\section*{Why does delayed carrier heating put $s$ in both the numerator and the denominator of the small-signal mobility?}

\textbf{Question.} I am writing an energy-transport simulator in which the electrons of a GaAs device form one gas with temperature $T$ and mobility $\mu(T)$. The velocity follows the field at once, but the temperature follows with a constant energy relaxation time $\tau_w$. For a small ac field on top of a dc field $E$, my notes give
\begin{equation*}
\frac{dv}{dE}=\mu\,\frac{1+i\omega\tau_w+s}{1+i\omega\tau_w-s},
\qquad
s=\frac{2q\tau_wE^2}{3k}\,\frac{d\mu}{dT}.
\end{equation*}
How does this follow from the energy balance? My mobility falls with temperature, so $s<0$. Why is that not enough for a negative differential mobility, and what happens to the negative mobility at high frequency?

\bigskip
\textbf{Answer.} The heating power is $qEv=q\mu(T)E^2$, so a change of temperature changes the power that drives the temperature. This feedback produces the $-s$ in the denominator. The $+s$ in the numerator appears when the resulting change of mobility is added to the direct response of the velocity. The derivation below keeps the two effects apart.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The gas is homogeneous and its density is constant. There are no gradients, no energy flux, and no generation or recombination.
\item $q>0$ is the elementary charge. $E>0$ is the magnitude of the field, and $v$ is the electron velocity along the electric force, hence opposite to the field vector. The ac field is parallel to the dc field.
\item Momentum relaxation is instantaneous: $v(t)=\mu(T(t))\,E(t)$, where $\mu(T)>0$ is differentiable.
\item The mean energy per electron is $\tfrac32kT$. Drift energy is left out of this balance.
\item The energy relaxes towards its value at the lattice temperature $T_L$, with a constant time $\tau_w$.
\item Perturbations are kept to first order and vary as $e^{i\omega t}$, with real $\omega\ge0$.
\end{enumerate}

The field supplies the power $qEv$ to each electron. The energy balance is therefore
\begin{equation}
\frac32k\frac{dT}{dt}=q\mu(T)E^2-\frac32k\,\frac{T-T_L}{\tau_w}.
\end{equation}
Multiply by $2\tau_w/(3k)$ and define $a=2q\tau_w/(3k)$:
\begin{equation}
\tau_w\frac{dT}{dt}=a\mu(T)E^2-(T-T_L).
\label{eq:balance}
\end{equation}

\subsection*{Step 1: the dc state}

With $dT/dt=0$, equation \eqref{eq:balance} gives
\begin{equation}
T-T_L=a\mu(T)E^2.
\label{eq:dc}
\end{equation}
Write $\mu'=d\mu/dT$, taken at the dc temperature. The parameter in the question is $s=aE^2\mu'$. Eliminating $aE^2$ with \eqref{eq:dc} gives
\begin{equation}
s=(T-T_L)\frac{\mu'}{\mu}=\frac{d\ln\mu}{d\ln(T-T_L)}.
\label{eq:slog}
\end{equation}
Thus $s$ is the logarithmic slope of the mobility against the temperature rise.

\subsection*{Step 2: the temperature response}

Replace $E$ by $E+\delta E$ and $T$ by $T+\delta T$. To first order,
\begin{equation}
\mu(T+\delta T)(E+\delta E)^2
=\mu E^2+2\mu E\,\delta E+\mu'E^2\,\delta T.
\end{equation}
Insert this in \eqref{eq:balance} and subtract the dc balance \eqref{eq:dc}:
\begin{equation}
\tau_w\frac{d\,\delta T}{dt}
=2a\mu E\,\delta E-(1-s)\,\delta T.
\label{eq:lin}
\end{equation}
The term $s\,\delta T$ is the feedback through the heating power. At fixed field, $\delta E=0$, a temperature disturbance varies as $e^{-(1-s)t/\tau_w}$. It decays if $s<1$, a condition that every $s<0$ meets. The sinusoidal response is then the one that remains after the initial transient.

For the time dependence $e^{i\omega t}$, the derivative becomes a factor $i\omega$, and
\begin{equation}
\delta T=\frac{2a\mu E}{1+i\omega\tau_w-s}\,\delta E.
\label{eq:dT}
\end{equation}

\subsection*{Step 3: the velocity response}

The first-order change of $v=\mu(T)E$ is
\begin{equation}
\delta v=\mu\,\delta E+E\mu'\,\delta T.
\end{equation}
Insert \eqref{eq:dT} and use $aE^2\mu'=s$:
\begin{equation}
\frac{\delta v}{\delta E}
=\mu\left[1+\frac{2s}{1+i\omega\tau_w-s}\right].
\label{eq:split}
\end{equation}
The first term is the response at frozen temperature. The second is the delayed change of mobility. Over the common denominator, the numerator is $1+i\omega\tau_w-s+2s$, so
\begin{equation}
\boxed{\frac{dv}{dE}
=\mu\,\frac{1+i\omega\tau_w+s}{1+i\omega\tau_w-s}}
\label{eq:main}
\end{equation}
where $dv/dE$ denotes the complex ratio $\delta v/\delta E$.

\subsection*{Step 4: why $s<0$ is not enough}

At $\omega=0$,
\begin{equation}
\left.\frac{dv}{dE}\right|_{\omega=0}=\mu\,\frac{1+s}{1-s}.
\label{eq:static}
\end{equation}
For $s<0$ the denominator is positive, so the sign is that of $1+s$. The static differential mobility is negative precisely when $s<-1$. For $-1<s<0$ the mobility falls as the field rises, but the product $\mu E$ still rises.

The dc curve gives the same result without any perturbation in time. Take logarithms of \eqref{eq:dc} and differentiate:
\begin{equation}
d\ln(T-T_L)=d\ln\mu+2\,d\ln E.
\end{equation}
By \eqref{eq:slog}, $d\ln\mu=s\,d\ln(T-T_L)$. Hence
\begin{equation}
d\ln\mu=\frac{2s}{1-s}\,d\ln E,
\qquad
\frac{d\ln v}{d\ln E}=1+\frac{2s}{1-s}=\frac{1+s}{1-s}.
\end{equation}
Multiplication by $v/E=\mu$ returns \eqref{eq:static}.

\subsection*{Step 5: what the delay does}

Let $x=\omega\tau_w$. Multiplying the numerator and denominator of \eqref{eq:main} by $1-s-ix$ gives
\begin{equation}
\frac{dv}{dE}
=\mu\,\frac{1-s^2+x^2-2isx}{(1-s)^2+x^2}.
\label{eq:parts}
\end{equation}
The ac field does the mean work $\tfrac12q\,|\delta E|^2\,\mathrm{Re}(dv/dE)$ per electron and unit time, where $|\delta E|$ is the peak amplitude. A negative real part therefore means that the electrons return power to the ac field. If $s<-1$, this happens for
\begin{equation}
\omega<\omega_c=\frac{\sqrt{s^2-1}}{\tau_w}.
\label{eq:cutoff}
\end{equation}
Above $\omega_c$ the real part is positive. As $\omega\to\infty$, equation \eqref{eq:split} tends to $\mu$, because the temperature no longer follows.

For $s<0$ and $\omega>0$ the imaginary part is positive. With the convention $e^{i\omega t}$, the velocity leads the field. The time domain shows the reason. For a small field step $\delta E$ at $t=0$, solving \eqref{eq:lin} with $\delta T(0)=0$ gives
\begin{equation}
\delta v(t)=\mu\,\delta E\left[1+\frac{2s}{1-s}
\left(1-e^{-(1-s)t/\tau_w}\right)\right].
\label{eq:step}
\end{equation}
The velocity first jumps by $\mu\,\delta E$. It then falls towards the static response as the gas heats up, with time constant $\tau_w/(1-s)$.

\subsection*{Numerical illustration: a one-gas model near the transfer field}

For the GaAs setting, take an effective mobility law that represents transfer to slower states by a fall with temperature:
\begin{equation}
\mu(T)=\frac{\mu_c}{1+u},\qquad u=\left(\frac{T}{T_t}\right)^4.
\end{equation}
The law and its parameters are assumed: $\mu_c=$ 8000 cm$^2$/(V\,s), $T_t=$ 800 K and $\tau_w=$ 1 ps. The results belong to this model and are not measured properties of GaAs. The lattice is at 300 K and the dc field is 4000 V/cm.

Differentiating the law gives $\mu'/\mu=-4u/[T(1+u)]$, so \eqref{eq:slog} becomes
\begin{equation}
s=-4\,\frac{T-T_L}{T}\,\frac{u}{1+u}.
\label{eq:smodel}
\end{equation}

\textbf{Operating point.} Equation \eqref{eq:dc} reads
\begin{equation}
T-T_L=\frac{a\mu_cE^2}{1+(T/T_t)^4}.
\end{equation}
The left side rises with $T$ and the right side falls, so there is one solution: $T=$ 798 K. At this temperature $\mu=$ 4020 cm$^2$/(V\,s), and \eqref{eq:smodel} gives $s=$ −1.24. This lies below $-1$, so the static differential mobility is negative.

\textbf{Threshold.} For $T>T_L$, both fractions in \eqref{eq:smodel} increase with $T$, so $s$ crosses $-1$ once. The crossing is at $T=$ 739 K. Equation \eqref{eq:dc} assigns to it the field 3500 V/cm, where the static velocity of the model has its maximum. The chosen dc field lies above this threshold.

\textbf{Frequency response.} Equation \eqref{eq:cutoff} gives $\omega_c/(2\pi)=$ 117 GHz. Equation \eqref{eq:parts} gives the following values of $dv/dE$, in cm$^2$/(V\,s):

\begin{center}
\begin{tabular}{rrr}
Frequency (GHz) & Real part & Imaginary part\\
\hline
0 & −433 & 0\\
50 & −347 & 612\\
200 & 633 & 1900
\end{tabular}
\end{center}

At 50 GHz the electrons still return power to the ac field. At 200 GHz they absorb it, although the dc operating point is the same. Using the slope of the static velocity curve at the higher frequency would give the real part the wrong sign. After a small field step, the velocity of this model approaches its new static value with the time constant $\tau_w/(1-s)=$ 0.446 ps.

Frequency runs along the horizontal axis of the plot, which shows the real and imaginary parts of $dv/dE$ for the same mobility law, with the dc field fixed at 4000 V/cm, the lattice at 300 K and $\tau_w=$ 1 ps. The real part changes sign at $\omega_c/(2\pi)=$ 117 GHz and then rises towards $\mu$. The imaginary part stays positive, passes through a maximum above this frequency and falls back towards zero.

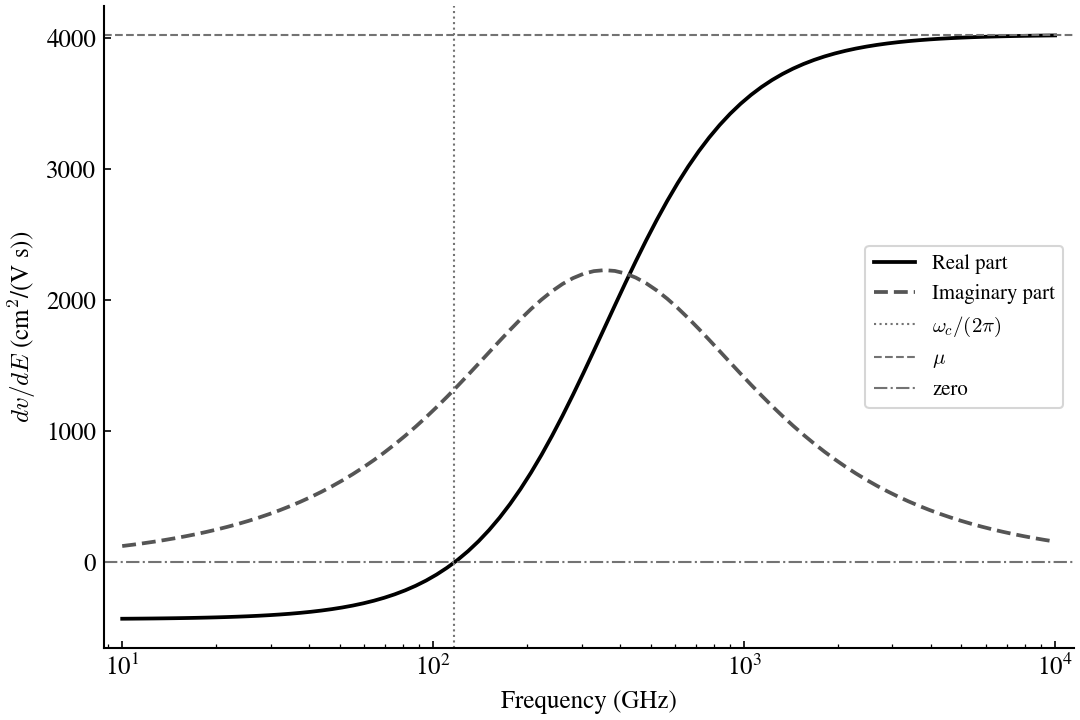

